Three energy curves for a tin(II) ion pushed a distance $Q$ off the centre of its oxygen cage. It's a model with made-up parameters, no real compound. Two paired electrons sit in a level that mixes with an empty one as the ion moves; the gap between the levels at the centre is $D$.

In panel (a), orange and teal reach their minimum at the same place and the same depth. Yet they take different paths down, and on the far side they separate badly. Ion B looks like the stranger: half as far out, half as deep.

Then I look at (b), where each curve is divided by its own depth $E_b$ and its own minimum position $Q_0$. The family ties change.

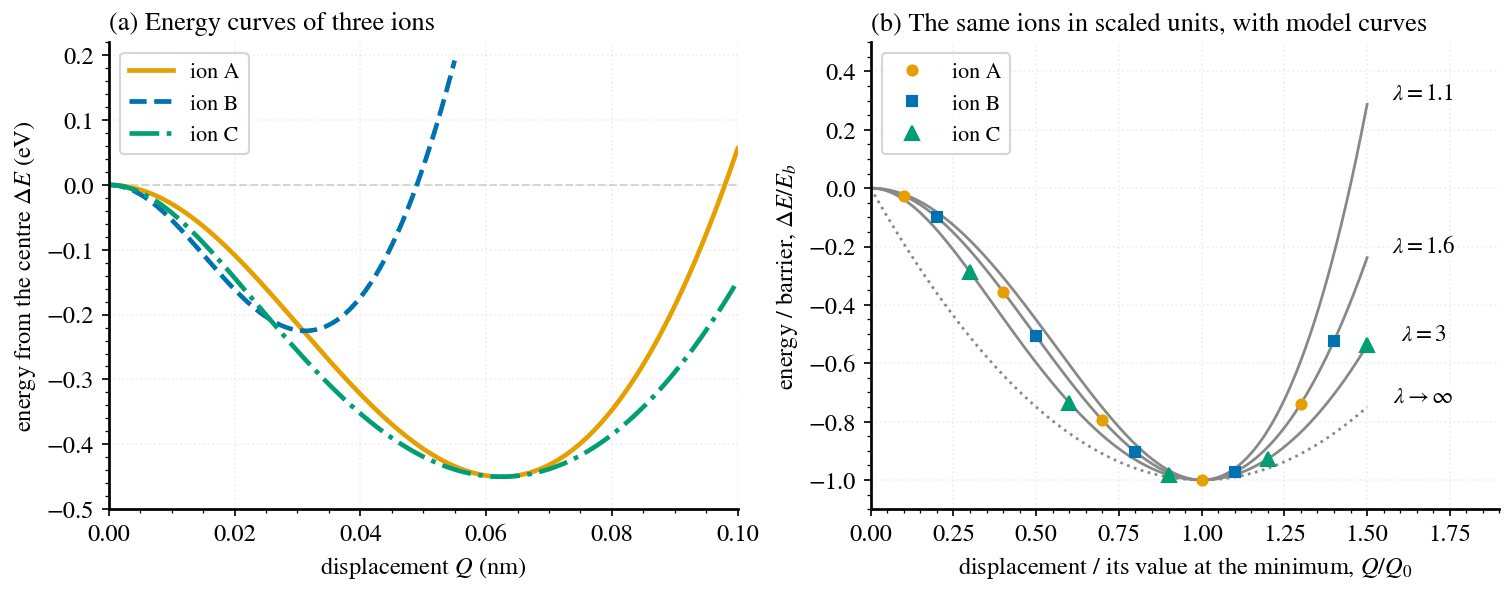

Circles and squares thread the same grey line. The triangles have one to themselves. So A's relative is B, and the ion that shares A's minimum is the odd one out.

The grey lines differ only in $\lambda = 4g^2/(KD)$, where $gQ$ is the mixing and $K$ the cage stiffness without it. Three parameters, but a minimum gives only two numbers, $Q_0$ and $E_b$. The third must be in the shape. Can I get it from (a) alone, without the labels in (b)?

Try the point where a curve climbs back to zero. With $u = Q/Q_0$, the model's scaled curve is

$$\frac{\Delta E}{E_b}=\left(\frac{\lambda-\sqrt{1+(\lambda^2-1)u^2}}{\lambda-1}\right)^2-1 .$$

Away from the centre, this is zero when the root equals $2\lambda-1$. Square it and tidy up:

$$u^2=\frac{4\lambda}{\lambda+1}\quad\Rightarrow\quad \lambda=\frac{u^2}{4-u^2}.$$

Only a ratio of two distances! Orange crosses the dashed zero line just before the right edge of (a). I divide that position by the position of its minimum and get $u\approx1.57$, so $u^2\approx2.46$ and

$$\lambda\approx\frac{2.46}{1.54}\approx1.6 .$$

That is the label on the line through the circles. Good.

Now the gap. The depth in this model is $E_b=D(\lambda-1)^2/(2\lambda)$, so for A

$$D=\frac{2\lambda E_b}{(\lambda-1)^2}=\frac{2(1.6)(0.45)}{0.36}=4.0\ \text{eV}.$$

An electronic gap, from nothing but the energy of a moving ion. B needs no new sum: same $\lambda$, half the depth, hence half the gap.

For C, the crossing is outside the frame, so I take $\lambda$ from the line under the triangles. The same formula gives $D\approx0.68$ eV. Same minimum as A, about a sixth of the gap.

Check on C: with that $\lambda$, the crossing formula puts its return to zero at about 0.108 nm. The teal curve is indeed still below zero at the edge of (a), and rising.

Why does the gap show up in the shape? The pair contributes $-2\sqrt{D^2/4+g^2Q^2}$. This starts off as $Q^2$ and becomes nearly straight once $gQ$ is well above $D/2$. At the minimum, $gQ_0$ is $\sqrt{\lambda^2-1}$ times $D/2$: only 1.25 times for A, more than twice that for C. So C has done much of its straightening before it reaches the bottom, and its points move towards the dotted line, the limit in which the pair's energy is straight from the start.

How good is my reading? A 1% slip in $u$ shifts A's $\lambda$ by nearly 0.1. At $\lambda=1.5$ the gap would be 5.4 eV, at 1.7 it would be 3.1 eV. Rough, because $\lambda-1$ is small and gets squared, but nowhere near C's value.

For a curve of unknown origin I'd want more than its shape. Suppose A's cage stiffens when squeezed, with elastic energy $K\rho^2[\cosh(Q/\rho)-1]$ and $\rho=0.03$ nm. The minimum moves to 0.0375 nm, 0.20 eV deep, and the crossing to 0.0537 nm. My recipe then reads $\lambda\approx1.06$, and halfway to the minimum the curve fits that wrong $\lambda$ to within 1% of the depth. But the gap formula now gives over 100 eV, when I put in 4! So: get $\lambda$ from the crossing, turn it into a gap, and compare that with the level gap calculated separately for the centred ion.